# Band-to-band generation under the gate–drain overlap: limits and scaling

## 1. Premises and conventions

- SI units, $q>0$, absolute permittivities. $F$ is a field magnitude.
- A planar gate (the floating gate, in a floating-gate cell) lies on a charge-free oxide of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. Below it is an n-type drain with uniform donor density $N$ and permittivity $\varepsilon_s$. Fields depend on the depth $x$ alone.
- $V_{dg}=V_d-V_g$, and $V_{fb}$ is the value of $V_{dg}$ at flat band. The depleting polarity is taken: $V\equiv V_{dg}-V_{fb}>0$. The band bending is $V_b>0$.
- Generated holes are removed sideways, so no inversion layer forms. The depletion approximation is used, with ionised donors as the space charge.
- Tunnelling connects one full valence band to one empty conduction band across a direct gap $E_g$. Both have the band-edge mass $m$ and spin degeneracy 2. Energy and transverse wave vector $k_\perp$ are conserved. Phonons, carrier multiplication and surface quantisation are left out.
- A channel with both turning points in the semiconductor transmits with the WKB probability $e^{-S}$, where $S=2\int|k_x|\,dx\gg1$. Other channels carry no current.

With the energy $\mathcal E$ measured from the local midgap, the two-band dispersion is

$$\mathcal E^2=\frac{E_g^2}{4}\left(1+\frac{k^2}{\kappa^2}\right),\qquad \kappa=\frac{\sqrt{mE_g/2}}{\hbar}.\tag{1}$$

For small $k$ this gives $|\mathcal E|=E_g/2+\hbar^2k^2/2m$, as required.

## 2. Dimensional analysis

From $q,\hbar,m,E_g$ one forms a length $1/\kappa$, a field $\kappa E_g/q$ and a rate per volume $\kappa^3E_g/\hbar$. The generation rate in a uniform field is therefore $\kappa^3E_g/\hbar$ times a function of $F_0/F$, with $F_0\propto\kappa E_g/q$. Section 4 fixes the constant and the function.

The electrostatics adds three quantities: the voltage $V$, the field gradient $qN/\varepsilon_s$, and the length $L=\varepsilon_st_{ox}/\varepsilon_{ox}$. Define

$$V_0=\frac{qNL^2}{\varepsilon_s},\qquad F_N=\sqrt{\frac{2NE_g}{\varepsilon_s}}.$$

Three added quantities give three dimensionless groups:

| Group | Controls |
|---|---|
| $v=V/V_0$ | division of $V$ between oxide and drain |
| $u=qV_b/E_g$ | variation of the field along a tunnelling path |
| $S_N=F_0/F_N$ | opacity of the barrier at the given doping |

## 3. Surface field: the parameter $v$

The oxide drops $V-V_b$. Continuity of the displacement gives the surface field in the semiconductor:

$$F_s=\frac{\varepsilon_{ox}\left(|V_{dg}-V_{fb}|-V_b\right)}{\varepsilon_st_{ox}}=\frac{V-V_b}{L}.\tag{2}$$

Poisson's equation gives

$$F(x)=F_s\left(1-\frac xW\right),\qquad W=\frac{\varepsilon_sF_s}{qN},\qquad V_b=\frac{\varepsilon_sF_s^2}{2qN}.\tag{3}$$

Put $y=F_sL/V_0$. Then $V_b=V_0y^2/2$, and (2) becomes $v=y+y^2/2$. Hence

$$y=\sqrt{1+2v}-1,\qquad \frac{d\ln F_s}{d\ln V}=\frac{1+y/2}{1+y}.\tag{4}$$

**Small $v$** (thick oxide, heavy doping, low voltage). The oxide takes most of the voltage:

$$F_s=\frac VL\left(1-\frac v2+\dots\right),\qquad V_b=\frac{Vv}{2}\,(1-v+\dots).$$

**Large $v$.** The depletion layer takes most of it, and $t_{ox}$ drops out at leading order:

$$F_s=\sqrt{\frac{2qNV}{\varepsilon_s}}\left(1-\frac1{\sqrt{2v}}+\dots\right),\qquad V_b=V\left(1-\sqrt{\frac2v}+\dots\right).$$

**Crossover.** The two drops are equal at $y=2$, that is $v=4$. There the logarithmic slope in (4) is $2/3$, between its limits $1$ and $1/2$.

Equation (3) also gives $F_s=F_N\sqrt u$. Any value of $u$ therefore corresponds to the voltage

$$V=\frac{uE_g}{q}+F_NL\sqrt u.\tag{5}$$

## 4. Uniform field: the parameter $F_0/F$

Let $\rho^2=1+k_\perp^2/\kappa^2$. By (1), a channel sees the gap $\rho E_g$, and inside it $|k_x|=\kappa\sqrt{\rho^2-(2\mathcal E/E_g)^2}$. With $dx=d\mathcal E/qF$ the action is the area of a half ellipse:

$$S=\rho^2\,\frac{F_0}{F},\qquad F_0=\frac{\pi\kappa E_g}{2q}=\frac{\pi\sqrt m\,E_g^{3/2}}{2\sqrt2\,q\hbar}.\tag{6}$$

Here $m$ is the mass of each band; the reduced mass is $m/2$.

The field sweeps $k_x$ at the rate $qF/\hbar$. Including spin, $(qF/\pi\hbar)\,d^2k_\perp/(2\pi)^2$ states reach the band edge per volume and time. The integral over $k_\perp$ is Gaussian:

$$G=AF^2e^{-F_0/F},\qquad A=\frac{q\kappa^2}{4\pi^2\hbar F_0}=\frac{q^2\sqrt m}{2\sqrt2\,\pi^3\hbar^2\sqrt{E_g}}.\tag{7}$$

Dispersion (1) belongs to a two-level Hamiltonian with diagonal entries $\pm E_gk_x/2\kappa$ and coupling $\rho E_g/2$. For an unbounded linear sweep of $k_x$, the Landau–Zener formula gives the probability $e^{-\rho^2F_0/F}$ at any $F$. Within the two-band model, (7) thus extends beyond $F\ll F_0$.

- **$F\ll F_0$.** The exponential controls the rate. The contributing channels have $k_\perp^2\lesssim\kappa^2F/F_0$.
- **$F\gg F_0$.** $G=AF^2(1-F_0/F+\dots)$, a power law.
- **Crossover.** In $d\ln G/d\ln F=2+F_0/F$ the two terms are equal at $F=F_0/2$.

### Local estimate of the current

Apply (7) at each depth of profile (3). Write $S_s=F_0/F_s=S_N/\sqrt u$ and substitute $F=F_s/t$. The current per overlap area is

$$J_{loc}=qG(F_s)\,\ell,\qquad \ell=We^{S_s}\,\mathrm E_4(S_s),\qquad \mathrm E_4(S)=\int_1^\infty\frac{e^{-St}}{t^4}\,dt.\tag{8}$$

For large $S_s$, expand $t^{-4}$ about $t=1$. For small $S_s$, expand the exponential. The generation depth is

$$\ell=\frac W{S_s}\left(1-\frac4{S_s}+\dots\right)\quad(S_s\gg1),\qquad \ell=\frac W3\left(1-\frac{S_s}2+\dots\right)\quad(S_s\ll1).$$

The leading terms cross at $S_s=3$. For $S_s\gg1$ generation is confined to a thin surface sheet, and

$$J_{loc}\simeq\frac{A\varepsilon_sF_s^4}{NF_0}\,e^{-F_0/F_s}=\frac{2J_0u^2}{S_N^2}\,e^{-S_s},\qquad J_0=\frac{qE_g\kappa^2}{4\pi^2\hbar}.\tag{9}$$

This is the surface-field law.

## 5. Non-uniform field: the parameter $u$

Let $U(x)$ be the rise of the bands above their bulk position. By (3), $F=F_N\sqrt{U/E_g}$. A channel that leaves the valence band at $U=wE_g$ enters the conduction band at $U=(w-\rho)E_g$. Both points lie in the depletion layer if $\rho\le w\le u$.

Since $\rho\ge1$, direct tunnelling needs $u\ge1$. By (5) the threshold is

$$V_{th}=E_g/q+F_NL.$$

Along the path put $U=(w-\rho s)E_g$ with $0\le s\le1$. Then $|k_x|=2\kappa\rho\sqrt{s(1-s)}$, and

$$S=S_N\,\rho^{3/2}H(w/\rho),\qquad H(\xi)=\frac8\pi\int_0^1\sqrt{\frac{s(1-s)}{\xi-s}}\;ds.\tag{10}$$

The substitution $s=\sin^2\theta$ gives

$$H(\xi)=\frac{16\sqrt\xi}{3\pi}\left[(2\xi-1)\,\mathsf E-2(\xi-1)\,\mathsf K\right],$$

where $\mathsf K$ and $\mathsf E$ are the complete elliptic integrals with parameter (squared modulus) $1/\xi$.

$H$ decreases with $\xi$. The least action therefore belongs to the path that starts at the surface with $k_\perp=0$:

$$S_{min}=S_NH(u)=S_s\sqrt u\,H(u).$$

**Large $u$.** The weight $(8/\pi)\sqrt{s(1-s)}$ is normalised, with $\langle s\rangle=1/2$ and $\langle s^2\rangle=5/16$. Expanding $(1-s/u)^{-1/2}$ gives

$$S_{min}=S_s\left(1+\frac1{4u}+\frac{15}{128u^2}+\dots\right).\tag{11}$$

The correction is positive because the field along the path is below $F_s$.

**Near threshold, $u=1+\delta$.** Direct integration gives $H(1)=16/3\pi$. The slope is

$$H'(u)=-\frac4\pi\int_0^1\frac{\sqrt{s(1-s)}}{(u-s)^{3/2}}\,ds.$$

For $\delta\ll1-s\ll1$ the integrand behaves as $1/(1-s)$, which produces a logarithm:

$$H(1+\delta)=\frac{16}{3\pi}-\frac4\pi\,\delta\ln\frac1\delta+O(\delta).\tag{12}$$

The ratio $S_{min}/S_s$ thus falls from $16/3\pi$ at threshold towards $1$.

The action (10) joins these two limits: the plot shows $S_{min}/S_s=\sqrt u\,H(u)$, which depends on $u$ alone, together with the three terms of expansion (11). The ratio drops steeply just above threshold and is already down to 1.17 at $u=2$, where (11) gives 1.15. The expansion follows the full result closely at larger $u$ but misses most of the steep rise towards threshold.

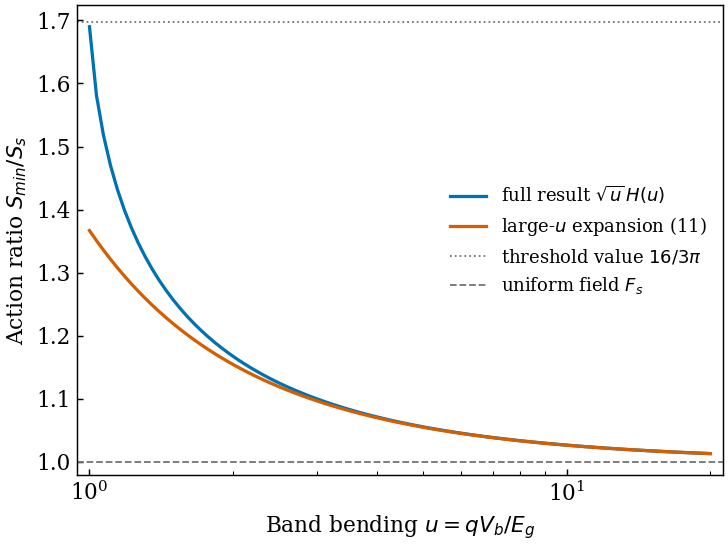

**Crossover.** The current is exponential in the action, so the difference $S_{min}-S_s$ decides whether $F_s$ may stand for the field along the path. Define $u_c$ by $S_{min}-S_s=1$. For large $S_N$, solving (11) by iteration gives

$$u_c\simeq\left(\frac{S_N}4\right)^{2/3}+\frac5{16}.\tag{13}$$

## 6. Current from all channels

Each channel carries $q/\pi\hbar$ per unit energy, times $e^{-S}$. The energy element is $E_g\,dw$, and $d^2k_\perp/(2\pi)^2=\kappa^2\,2\rho\,d\rho/4\pi$. Hence

$$J=J_0\int_1^u2\rho\,d\rho\int_\rho^udw\;e^{-S_N\rho^{3/2}H(w/\rho)}.\tag{14}$$

Change from $w$ to $\xi=w/\rho$. The integral over $\rho$ is then elementary in the variable $\rho^{3/2}$:

$$J=\frac{4J_0}3\int_1^u\frac{(1+a)e^{-a}-(1+aT)e^{-aT}}{a^2}\,d\xi,\qquad a=S_NH(\xi),\quad T=\left(\frac u\xi\right)^{3/2}.\tag{15}$$

So $J/J_0$ is a function of $u$ and $S_N$; the oxide enters through $u$.

Replacing $H(\xi)$ by the smaller $\xi^{-1/2}$ in (14), and widening the domain to $\rho\ge1$, $0<w\le u$, reproduces (8). Both steps increase the integral, so $J<J_{loc}$.

**Threshold regime, $S_N\delta\ln(1/\delta)\ll1$.** The domain of (14) is a small triangle of weight $\delta^2$, on which $\xi-1$ averages $\delta/3$. With (12), the model gives

$$J=J_0\,\delta^2e^{-16S_N/3\pi}\left[1+\frac{4S_N}{3\pi}\,\delta\ln\frac1\delta+O(S_N\delta)\right].$$

The quadratic onset ends at the bending $u_t$ where the action has dropped by one: $S_N[H(1)-H(u_t)]=1$.

**Exponential regime, $S_N|H'|\delta\gg1$ and $S_{min}\gg1$.** The corner $w=u$, $\rho=1$ dominates. The action rises from it with slope $S_N|H'|$ as $w$ decreases, and with slope $S_N(3H/2+u|H'|)$ as $\rho$ increases. Laplace's method gives

$$J\simeq\frac{2J_0\,e^{-S_NH}}{S_N^2\,|H'|\left(\tfrac32H+u|H'|\right)},\tag{16}$$

with $H$ and $H'$ taken at $u$.

For $u\gg1$ the prefactor of (16) becomes that of (9). If also $1\ll S_s\ll u^2$, then (11) gives

$$J/J_{loc}\simeq e^{-S_s/4u}.$$

The surface-field law (9) therefore gives the value of the current in the window

$$u_c\ll u\ll S_N^2.$$

The lower bound comes from the variation of the field along the path. The upper bound is $S_s\gg1$.

## 7. Scaling with device parameters

**Mass and gap.** $F_0\propto m^{1/2}E_g^{3/2}$, $J_0\propto mE_g^2$, and

$$S_N=\frac{\pi E_g}{4q\hbar}\sqrt{\frac{m\varepsilon_s}N}.$$

The mass does not enter (2)–(5), so $V_{th}$ and the crossover $v=4$ are independent of it.

**Oxide thickness at fixed $V$ and $N$.** As $t_{ox}\to0$, $u$ rises to $b\equiv qV/E_g$ and the current saturates; take $b>1$. A thicker oxide lowers $u$, which reaches $1$ at

$$t_{max}=\frac{\varepsilon_{ox}}{\varepsilon_s}\,\frac{V-E_g/q}{F_N}.$$

**Doping at fixed $V$ and $t_{ox}$.** Equations (2) and (3) give

$$N=\frac{\varepsilon_s(V-uE_g/q)^2}{2uE_gL^2},\qquad S_{min}=\frac{\pi\kappa L}2\,\frac{\sqrt u\,H(u)}{b-u}.\tag{17}$$

Heavier doping raises $F_s$ but lowers $u$. Tunnelling ends at the density $N_{max}$ given by $u=1$.

The action diverges as $u\to b$, and by (12) it initially falls as $u$ rises from $1$. It therefore has a minimum in between, at a bending $u_*$ and doping $N_*$. For $b\gg1$, use (11) in the form $\ln(\sqrt u\,H)=1/4u+11/(128u^2)+\dots$. Stationarity then reads $4u^2-7u/4+O(1)=b$, so

$$u_*\simeq\frac{\sqrt b}2+\frac7{32},\qquad S_{min}(u_*)\simeq\frac{F_0L}V\left(1+\frac1{\sqrt b}\right).\tag{18}$$

**Constant-field scaling.** Divide $V$ and $t_{ox}$ by $\lambda$ and multiply $N$ by $\lambda$. Then $v$, $F_s$ and $S_s$ are unchanged, while $W$, $J_{loc}$ and $u$ are divided by $\lambda$. The leading excess action $S_s/4u$ grows as $\lambda$. The current $J$ vanishes when $\lambda$ reaches the original value of $u$.

## 8. Numbers for a germanium drain

Compiled values for Ge: direct gap 0.8 eV at room temperature (Waroquiers 2013) and static dielectric constant 16.2 at 300 K (Ioffe Institute).

Assumed model parameters: $m/m_e$ = 0.04, $N$ = 10¹⁸ cm⁻³, $t_{ox}$ = 8 nm and $\varepsilon_{ox}/\varepsilon_0$ = 3.9. All results below are the model's.

| Scale | Value |
|---|---|
| $1/\kappa$ | 2.18 nm |
| $F_0$ | 5.76 MV/cm |
| $F_N$ | 0.423 MV/cm |
| $S_N$ | 13.6 |
| $L$ | 33.2 nm |
| $V_0$ | 1.23 V |
| $J_0$ | 1.04 × 10⁸ A/cm² |

The crossovers, converted to voltages by (5):

| Crossover | $u$ | $V$ (V) |
|---|---|---|
| threshold | 1 | 2.20 |
| end of quadratic onset, $u_t$ | 1.014 | 2.23 |
| $S_{min}-S_s=1$, $u_c$ | 2.60 | 4.35 |
| equal voltage drops, $v=4$ | 3.08 | 4.93 |
| $F_s=F_0/2$ | 46.4 | 46.7 |

Here $u_c$ is the numerical root; estimate (13) gives 2.58.

Operating points, from (4), (8), (10) and (15):

| $V$ (V) | $u$ | $F_s$ (MV/cm) | $S_s$ | $S_{min}$ | $J$ (A/cm²) | $J/J_{loc}$ |
|---|---|---|---|---|---|---|
| 3 | 1.56 | 0.528 | 10.9 | 13.5 | 0.91 | 0.025 |
| 4 | 2.32 | 0.644 | 8.94 | 10.2 | 90 | 0.16 |
| 6 | 3.99 | 0.845 | 6.82 | 7.30 | 5700 | 0.45 |
| 8 | 5.78 | 1.02 | 5.67 | 5.93 | 4.9 × 10⁴ | 0.62 |

- Every row has $S_s>2$, so the exponential controls the field dependence of $G$.
- The crossovers $u=u_c$ and $v=4$ both lie between the second and third rows.
- The local estimate exceeds $J$ by a factor of 40 in the first row and 1.6 in the last.

At $V$ = 6 V, where $b$ = 7.50:

- Tunnelling ends at $t_{max}$ = 29.6 nm for the assumed doping, or at $N_{max}$ = 1.37 × 10¹⁹ cm⁻³ for the assumed oxide.
- Minimising (17) gives $u_*$ = 1.64, against 1.59 from (18). The corresponding doping is $N_*$ = 6.8 × 10¹⁸ cm⁻³, with $S_{min}$ = 4.99.
- Constant-field scaling by $\lambda$ = 2 leaves $F_0/F_s$ at 6.82 but raises $S_{min}$ from 7.30 to 7.96. It multiplies $J_{loc}$ by 0.50 and $J$ by 0.17.